Appendix. Scalar, vector and tensor parts of the light shift

Premises and conventions

An atom at rest in free space is driven by the classical plane wave

E(t) = (E₀/2)[u e^(−iωt) + u* e^(iωt)].   (1)

The amplitude E₀ is real. The polarization vector u is complex, obeys u*·u = 1 and is perpendicular to the propagation direction k̂. The intensity is I = ε₀cE₀²/2. The coupling is V(t) = −d·E(t), where d is the electric dipole operator.

The atom has no nuclear spin, and its levels have definite parity and angular momentum. The angular momentum operator Ĵ is measured in units of ħ. The level whose shift is wanted has quantum number J, sublevels |J m⟩, projector P and energy zero. Each other level n has angular momentum J′, projector P_n and energy ħω_n, where ω_n may have either sign. A static magnetic field B adds the Zeeman term gμ_B B·Ĵ within the level J, with g > 0.

The treatment is of second order in E₀, and the light is switched on slowly. For every dipole-coupled level, |ω_n − ω| and |ω_n + ω| are taken to be large compared with the coupling frequencies, the decay rates and the Zeeman frequencies. Decay and Zeeman shifts are accordingly omitted from the energy denominators. The frequency ω is taken to be large compared with the light shifts divided by ħ.

The spherical unit vectors are e₀ = ẑ and e_±1 = ∓(x̂ ± iŷ)/√2, and d_q = e_q·d. A 3j symbol is written (a b c; d e f) and a 6j symbol {a b c; d e f}, with the semicolon separating the rows. Reduced matrix elements are fixed by the Wigner–Eckart theorem in the form

⟨n J′ m′|d_q|J m⟩ = (−1)^(J′−m′) (J′ 1 J; −m′ q m) ⟨n J′‖d‖J⟩.   (2)

The line strength S_n = |⟨n J′‖d‖J⟩|² is then the sum of the squared moduli of (2) over m, m′ and q.

Problem 1. The effective Hamiltonian

Find the operator H that governs the slow evolution within the level J, and separate its parts that are even and odd in ω.

Solution. Write the state as ψ + Σ_n ψ_n, with ψ in the level J and ψ_n in the level n. Parity gives PdP = 0, so ψ changes at second order in E₀ and can be held constant in the first-order equation

iħ ∂ψ_n/∂t = ħω_n ψ_n + P_n V(t) ψ.

The solution that follows the drive is

ψ_n = (E₀/2ħ) P_n [(u·d) e^(−iωt)/(ω_n − ω) + (u*·d) e^(iωt)/(ω_n + ω)] ψ.

Insert this into iħ ∂ψ/∂t = P V(t) Σ_n ψ_n and average over an optical period, which removes the terms oscillating at 2ω. The result is iħ ∂ψ/∂t = Hψ with

H = −(E₀²/4ħ) Σ_n Σ_ij u_i* u_j [T_ij/(ω_n − ω) + T_ji/(ω_n + ω)],   (3)

where T_ij = P d_i P_n d_j P and i, j are Cartesian indices. The label n on T_ij is suppressed. In the first term a photon is absorbed and then emitted, and in the second the order is reversed.

The two terms contain T with its indices interchanged. The part of T_ij that is symmetric in i and j is therefore multiplied by the sum of the two denominators' reciprocals, and the antisymmetric part by their difference:

f₊ = 1/(ω_n − ω) + 1/(ω_n + ω) = 2ω_n/(ω_n² − ω²),
f₋ = 1/(ω_n − ω) − 1/(ω_n + ω) = 2ω/(ω_n² − ω²).   (4)

The factor f₊ is even in ω, and f₋ is odd.

Problem 2. Three ranks

Use rotational symmetry to express H through Ĵ and three numbers. Which values of J does each part need?

Solution. The projectors commute with rotations, so T_ij transforms like the product of two vectors. Its trace has rank K = 0, its antisymmetric part has rank 1, and its symmetric traceless part has rank 2. By the Wigner–Eckart theorem, tensor operators of equal rank are proportional to each other within one level, and they vanish there if K > 2J. As reference operators take the identity, Ĵ and

Q_ij = (Ĵ_i Ĵ_j + Ĵ_j Ĵ_i)/2 − δ_ij J(J+1)/3.

Then

T_ij = τ₀ δ_ij − iτ₁ Σ_k ε_ijk Ĵ_k + τ₂ Q_ij.   (5)

The coefficients τ_K depend on n, and they are real because the adjoint of T_ij is T_ji. Contraction with u_i* u_j gives

Σ_ij u_i* u_j T_ij = τ₀ + τ₁ C·Ĵ + τ₂ u*·Q·u,

where C = −i u* × u is a real vector. By Problem 1, the terms with τ₀ and τ₂ enter H with f₊, and the term with τ₁ enters with f₋. Hence

H = −(E₀²/4)[α_s + α_v C·Ĵ/(2J) + 3α_t u*·Q·u/(J(2J−1))].   (6)

This equation fixes the normalization of the scalar, vector and tensor polarizabilities:

α_s = (1/ħ) Σ_n τ₀ f₊,
α_v = (2J/ħ) Σ_n τ₁ f₋,
α_t = [J(2J−1)/(3ħ)] Σ_n τ₂ f₊.   (7)

The condition K ≤ 2J shows that the vector term needs J ≥ 1/2 and the tensor term needs J ≥ 1. For smaller J the corresponding term is left out of (6) and of all formulas derived from it. By (4), α_s and α_t are even functions of ω, while α_v is odd and tends to zero with ω. This agrees with (1): replacing ω by −ω and u by u* leaves the field unchanged and reverses C, so α_v has to reverse as well.

Problem 3. The polarizabilities as sums over levels

Express α_s, α_v and α_t through the line strengths and 6j symbols.

Solution. It suffices to compare diagonal elements of (5). In the state |J m⟩ the components of Q with unequal indices have zero expectation value, because they change m by one or two units. The others have ⟨Q_zz⟩ = m² − J(J+1)/3 and ⟨Q_xx⟩ = ⟨Q_yy⟩ = −⟨Q_zz⟩/2. With |u_x|² + |u_y|² = 1 − |u_z|², this gives

⟨J m|u*·Q·u|J m⟩ = [(3|u_z|² − 1)/2][m² − J(J+1)/3].   (8)

Now choose u = e_q, for which C = qẑ and |u_z|² = 1 − q². Let W_q be the squared modulus of the matrix element of d_q from |J m⟩ to the level n. It can be evaluated from (2) or from (5):

W_q = S_n (J′ 1 J; −m−q q m)²
 = τ₀ + τ₁ q m − τ₂ (3q² − 2)[3m² − J(J+1)]/6.   (9)

Racah's recoupling formula expands the squared 3j symbol in the same three functions of q and m:

(J′ 1 J; −m−q q m)² = 2 Σ_K (K + 1/2) X_K G_K(1,q) G_K(J,m).   (10)

Here K runs over 0, 1 and 2, with K ≤ 2J, and

X_K = (−1)^(J+J′+1) {1 K 1; J J′ J},
G_K(j,m) = (−1)^(j−m) (j j K; m −m 0).

The three functions G_K are

G₀ = 1/√(2j+1),
G₁ = m/√[j(j+1)(2j+1)],
G₂ = [3m² − j(j+1)]/√[j(j+1)(2j−1)(2j+1)(2j+3)].

For j = 1 they reduce to 1/√3, q/√6 and (3q² − 2)/√30. Also X₀ = 1/√[3(2J+1)]. Matching (10) to (9) term by term gives

τ₀ = S_n/[3(2J+1)],
τ₁ = S_n X₁ √(3/[2J(J+1)(2J+1)]),
τ₂ = −S_n X₂ √(30/[J(J+1)(2J−1)(2J+1)(2J+3)]).

Insertion into (7) yields

α_s = (1/ħ) √(1/[3(2J+1)]) Σ_n X₀ S_n f₊,
α_v = (1/ħ) √(6J/[(J+1)(2J+1)]) Σ_n X₁ S_n f₋,
α_t = −(1/ħ) √(10J(2J−1)/[3(J+1)(2J+1)(2J+3)]) Σ_n X₂ S_n f₊.   (11)

Each polarizability is thus a sum over levels of a line strength, a 6j symbol and a frequency factor.

Problem 4. The weights in closed form

Write (11) as

α_s = Σ_n κ_n f₊,   α_v = Σ_n r_v κ_n f₋,   α_t = Σ_n r_t κ_n f₊,   (12)

with κ_n = S_n/[3(2J+1)ħ]. Find r_v and r_t for the three values of J′ allowed by the dipole selection rule.

Solution. By (7), r_v = 2Jτ₁/τ₀ and r_t = J(2J−1)τ₂/(3τ₀). For the sublevel m = J, equation (9) becomes

W_q/τ₀ = 1 + q r_v/2 + (1 − 3q²/2) r_t.

It follows that

W₁ + W₀ + W₋₁ = 3τ₀,   r_v = (W₁ − W₋₁)/τ₀,   r_t = W₀/τ₀ − 1.

Each W_q equals S_n/(2J′+1) times the square of the Clebsch–Gordan coefficient that couples |J J⟩ and |1 q⟩ to J′.

For J′ = J − 1, the level n has no sublevel with m′ = J or J + 1. Thus W₁ = W₀ = 0 and W₋₁ = 3τ₀.

For J′ = J, again W₁ = 0. The squared coefficient for q = 0 is J/(J+1), so W₀ = 3τ₀J/(J+1), and the sum rule leaves W₋₁ = 3τ₀/(J+1).

For J′ = J + 1, the squared coefficients for q = 1 and q = 0 are 1 and 1/(J+1). Thus W₁ = 3τ₀(2J+1)/(2J+3) and W₀ = W₁/(J+1), and the sum rule leaves W₋₁ = W₁/[(J+1)(2J+1)].

The weights are therefore

J′ = J − 1:   r_v = −3,   r_t = −1;
J′ = J:   r_v = −3/(J+1),   r_t = (2J−1)/(J+1);
J′ = J + 1:   r_v = 3J/(J+1),   r_t = −J(2J−1)/[(J+1)(2J+3)].   (13)

For J = 1/2 the first row does not occur, and r_t vanishes in the other two, as Problem 2 requires.

Problem 5. The shift of a sublevel

A bias field B₀ along z produces a Zeeman splitting gμ_B B₀ that is large compared with the vector and tensor terms of (6). Find the light shift of |J m⟩ in terms of the beam geometry.

Solution. Let â and b̂ be unit vectors along the axes of the polarization ellipse, with â × b̂ = k̂. Up to an overall phase,

u = â cos χ + i b̂ sin χ.

Then u* × u = 2i sin χ cos χ k̂, so that

C = A k̂,   A = sin 2χ.

The number A is the degree of circular polarization. It is zero for linear polarization, and it is +1 for u = e₁ with k̂ = ẑ, where the field rotates from x̂ towards ŷ.

Under the stated premise H is a perturbation on the nondegenerate Zeeman sublevels, and to first order in H the shift is its diagonal element. Define the angles θ_k and θ_p by

cos θ_k = k̂·ẑ,   cos²θ_p = |u·ẑ|².

The diagonal element of C·Ĵ is A m cos θ_k, and that of u*·Q·u is given by (8). Equation (6) then yields

ΔE = −(E₀²/4) [ α_s + A cos θ_k (m/(2J)) α_v + ((3cos²θ_p − 1)/2) ((3m² − J(J+1))/(J(2J−1))) α_t ].   (14)

For linear polarization θ_p is the angle between the electric field and the z axis. For circular polarization cos²θ_p = [(â·ẑ)² + (b̂·ẑ)²]/2 = (sin²θ_k)/2. If u is one of the vectors e_q, H commutes with Ĵ_z, and (14) gives its eigenvalues without a bias field.

The vector term is odd in m and reverses with the handedness of the light. The tensor term is even in m and vanishes for cos²θ_p = 1/3. Since Σ_m m = 0 and Σ_m 3m² = J(J+1)(2J+1), both terms sum to zero over the sublevels. The mean shift of the level is therefore −α_s E₀²/4 for every polarization.

Problem 6. The three parts and the selection rules

A level with J = 1 is coupled to a single level with J′ = 0. For u = e₁ and k̂ = ẑ, show that (14) reproduces the selection rules.

Solution. Here A cos θ_k = 1 and cos²θ_p = 0. The first row of (13) gives r_v = −3 and r_t = −1, and κ_n = S_n/(9ħ). Equation (14) becomes

ΔE = −(κ_n E₀²/4)[f₊ − (3m/2) f₋ + ((3m² − 2)/2) f₊] = −(S_n E₀²/24ħ)(m² f₊ − m f₋).

The three shifts are

m = −1:   ΔE = −S_n E₀²/[12ħ(ω_n − ω)],
m = 0:   ΔE = 0,
m = +1:   ΔE = −S_n E₀²/[12ħ(ω_n + ω)].

Absorption of a photon raises m by one and emission lowers it by one. The single state with m′ = 0 is thus reached from m = −1 by absorption, from m = +1 by emission, and not at all from m = 0. Each allowed step has the squared matrix element S_n/3, and (3) gives the same three shifts directly.

Problem 7. The fictitious magnetic field

For J = 1/2, show that the vector term acts like a magnetic field. Find the energies in a static field B₀ of any direction, without assuming that its Zeeman splitting exceeds the light shift.

Solution. With 2J = 1 and no tensor term, (6) reads

H = −α_s E₀²/4 − (α_v E₀²/4) A k̂·Ĵ.

The second term has the Zeeman form gμ_B B_f·Ĵ. Using E₀²/4 = I/(2ε₀c), the fictitious field is

B_f = −α_v I A k̂/(2ε₀c gμ_B).   (15)

It lies along the beam axis and is proportional to the intensity and to the degree of circular polarization. It adds as a vector to B₀. The component of Ĵ along the resultant has eigenvalues ±1/2, so the energies are

E_± = −α_s E₀²/4 ± (gμ_B/2)|B₀ + B_f|.   (16)

Let B_∥ and B_⊥ be the components of B_f along and across B₀. To second order in B_f,

|B₀ + B_f| = B₀ + B_∥ + B_⊥²/(2B₀).

The term B_∥ reproduces the vector term of (14). The next term is the leading correction to (14), and it adds gμ_B B_⊥²/(2B₀) to the splitting.

Problem 8. A model alkali atom

A model atom has one electron of spin 1/2 in an s orbital, so that its ground level has J = 1/2. Its excited states are three p orbitals, split by spin–orbit coupling into level 1 with J′ = 1/2 and level 2 with J′ = 3/2, where 0 < ω₁ < ω₂. Both levels are assumed to share one radial function, and the model contains no other levels. Find α_s and α_v in terms of the real matrix element d₀ = ⟨p_z|d_z|s⟩.

Solution. The dipole operator does not act on the spin, and ⟨p_i|d_j|s⟩ = d₀δ_ij. Within the six p states, Σ_i d_i P d_i is therefore d₀² times the identity. Its trace over the level n is the line strength, so S_n = (2J′+1)d₀². This gives

S₁ = 2d₀²,   S₂ = 4d₀²,   κ₁ = d₀²/(3ħ),   κ₂ = 2d₀²/(3ħ).

By (13), r_v = −2 for level 1 and r_v = 1 for level 2. Equations (12) and (4) then give

α_s = (2d₀²/3ħ)[ω₁/(ω₁² − ω²) + 2ω₂/(ω₂² − ω²)],   (17)

α_v = (4d₀²ω/3ħ)[1/(ω₂² − ω²) − 1/(ω₁² − ω²)]
 = −(4d₀²/3ħ) ω(ω₂² − ω₁²)/[(ω₁² − ω²)(ω₂² − ω²)].   (18)

The vector polarizability contains the factor ω₂² − ω₁² and vanishes if the spin–orbit splitting is set to zero. For ω₁ < ω < ω₂ the two terms of α_s have opposite signs, whereas the two terms of α_v are both positive.

Problem 9. Tune-out frequencies

The tune-out frequency ω₀ is defined by α_s(ω₀) = 0. Find ω₀ and α_v(ω₀) for the model atom. Then find the frequency between the two lines at which the shift (14) of a single sublevel vanishes.

Solution. Setting (17) to zero gives ω₁(ω₂² − ω²) + 2ω₂(ω₁² − ω²) = 0, which is linear in ω². In terms of frequencies, or of vacuum wavelengths λ = 2πc/ω,

ω₀² = ω₁ω₂(2ω₁ + ω₂)/(ω₁ + 2ω₂),
λ₀² = λ₁λ₂(2λ₁ + λ₂)/(λ₁ + 2λ₂).   (19)

The matrix element d₀ has dropped out. With the abbreviation

β = (ω₂² − ω₁²)/[2(ω₁ + 2ω₂)],

equation (19) gives ω₀² − ω₁² = 2βω₁ and ω₂² − ω₀² = 4βω₂. Both differences are positive, so ω₀ lies between the lines. Inserting them into (18) gives

α_v(ω₀) = (2d₀²/3ħ) ω₀(ω₁ + 2ω₂)²/[ω₁ω₂(ω₂² − ω₁²)].   (20)

To leading order in (ω₂ − ω₁)/ω₁ this is 3d₀²/[ħ(ω₂ − ω₁)]. At ω₀ the scalar term is zero and there is no tensor term, so H reduces to the coupling to the fictitious field. Linearly polarized light of this frequency shifts neither sublevel.

For a single sublevel, put η = (m/J) A cos θ_k, which lies between −1 and 1. Equation (14) becomes ΔE = −(E₀²/4)(α_s + ηα_v/2), where

α_s + ηα_v/2 = (2d₀²/3ħ)[(ω₁ − ηω)/(ω₁² − ω²) + (2ω₂ + ηω)/(ω₂² − ω²)].   (21)

When the fractions are put over a common denominator, the terms in ω³ cancel. The numerator vanishes for ω² + 2ηβω − ω₀² = 0, whose positive root is

ω_η = √(ω₀² + η²β²) − ηβ.   (22)

Since ω₀² + β² = (ω₁ + β)², this root falls from ω₁ + 2β at η = −1 to ω₁ as η approaches 1. At η = 1 the factor ω₁ − ω cancels the pole of the first fraction in (21). Both fractions are then positive between the lines, and that sublevel has no zero there.

Equation (22) can be written 1/ω_η = [√(ω₀² + η²β²) + ηβ]/ω₀². The two sublevels have opposite η. For |A cos θ_k| < 1 their zeros are therefore separated in wavelength by

λ(m = +1/2) − λ(m = −1/2) = 2λ₀(β/ω₀) A cos θ_k.   (23)

Problem 10. Tune-out and fictitious field of a rubidium-like ground state

Give the model atom the assumed line wavelengths λ₁ = 795 nm and λ₂ = 780 nm, the assumed matrix element d₀ = 3 ea₀ and the assumed factor g = 2. Here e is the elementary charge and a₀ the Bohr radius. All results belong to this model and are not data for rubidium. The beam has the intensity I = 1000 W/cm².

(a) Find the tune-out wavelength, and the fictitious field there for A = +1.
(b) Find how this light changes the splitting in a bias field B₀ = 1 mT, for a beam along the field and for a beam across it.
(c) Compare the scalar and vector shifts at λ = 790 nm.
(d) For a beam along the bias field, find the zeros of the sublevel shifts for A = 1, and their separation for A = 0.01.
(e) Check the premises on the detuning at the tune-out wavelength.

Solution. Polarizabilities are quoted in the atomic unit 4πε₀a₀³, and energies as frequencies E/h.

(a) Equation (19) gives λ₀ = 789.97 nm, and (20) gives α_v(ω₀) = 2.46 × 10⁴ atomic units. The field amplitude is E₀ = 8.68 × 10⁴ V/m. By (15), the fictitious field has the magnitude

|B_f| = 0.0412 mT.

It points against k̂, because α_v and A are positive. Without a bias field, and with z along k̂, the sublevel m = +1/2 is lowered by 0.576 MHz and the sublevel m = −1/2 is raised by the same amount. Their splitting is 1.15 MHz, and their mean energy is unchanged.

(b) The bias field alone splits the sublevels by 28.0 MHz, and |B_f|/B₀ = 0.0412. For k̂ along B₀ the two fields are antiparallel, and (16) shows that the splitting decreases by 1.15 MHz, in agreement with (14). For k̂ perpendicular to B₀ the vector term of (14) is zero. Equation (16) then gives an increase of

(gμ_B/h)[√(B₀² + B_f²) − B₀] = 23.7 kHz.

(c) The wavelength 790 nm is longer than λ₀ by 0.032 nm. Equations (17) and (18) give α_s = −78 and α_v = 2.47 × 10⁴ atomic units. The scalar term raises both sublevels by 3.7 kHz, while the vector term for A = +1 corresponds to a splitting of 1.16 MHz. The ratio of the two is |α_s|/α_v = 0.0032.

(d) For k̂ along B₀, cos θ_k = 1 and B_⊥ = 0. For A = 1, the sublevel m = −1/2 has η = −1. Its shift vanishes at the frequency ω₁ + 2β, that is, at 784.97 nm. The sublevel m = +1/2 has η = 1 and is lowered at every wavelength between the lines. For A = 0.01, the two zeros lie on either side of λ₀, and by (23) they are 0.100 nm apart, with that of m = +1/2 at the longer wavelength.

The shift of m = −1/2 passes through zero at 784.97 nm, while that of m = +1/2 stays negative, as the figure shows by plotting (14) between the two lines for A = 1, I = 1000 W/cm² and a beam along the bias field. Midway between these curves runs the scalar shift, which both sublevels have in linearly polarized light (A = 0). It crosses zero at λ₀ = 789.97 nm, where the two shifts for A = 1 are equal and opposite.

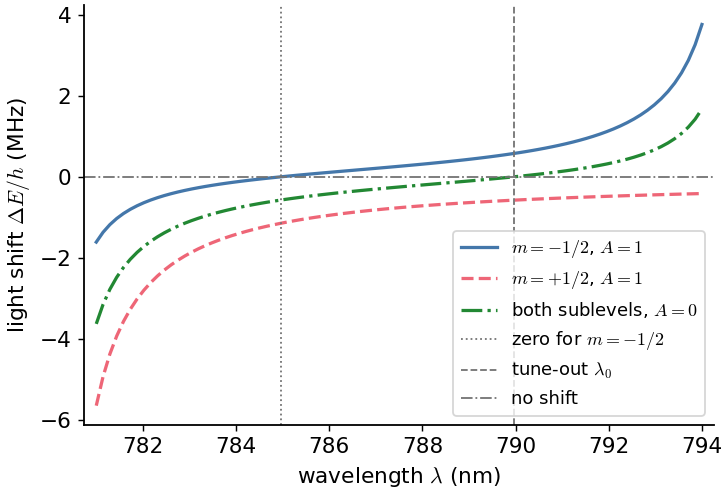

(e) The smallest detuning is δ = ω₀ − ω₁, with δ/2π = 2.40 THz. The coupling frequency obeys E₀d₀/(ħδ) = 0.0014, and the Zeeman frequency obeys gμ_B B₀/(ħδ) = 1.2 × 10⁻⁵. The free-space rate of spontaneous emission from level n is

Γ_n = ω_n³S_n/[3πε₀ħc³(2J′+1)] = ω_n³d₀²/(3πε₀ħc³).

It is larger for level 2, for which Γ₂/δ = 2.5 × 10⁻⁶. All three ratios are below 1/100, so the model atom at its tune-out wavelength meets the premises on the detuning under which (3) was derived.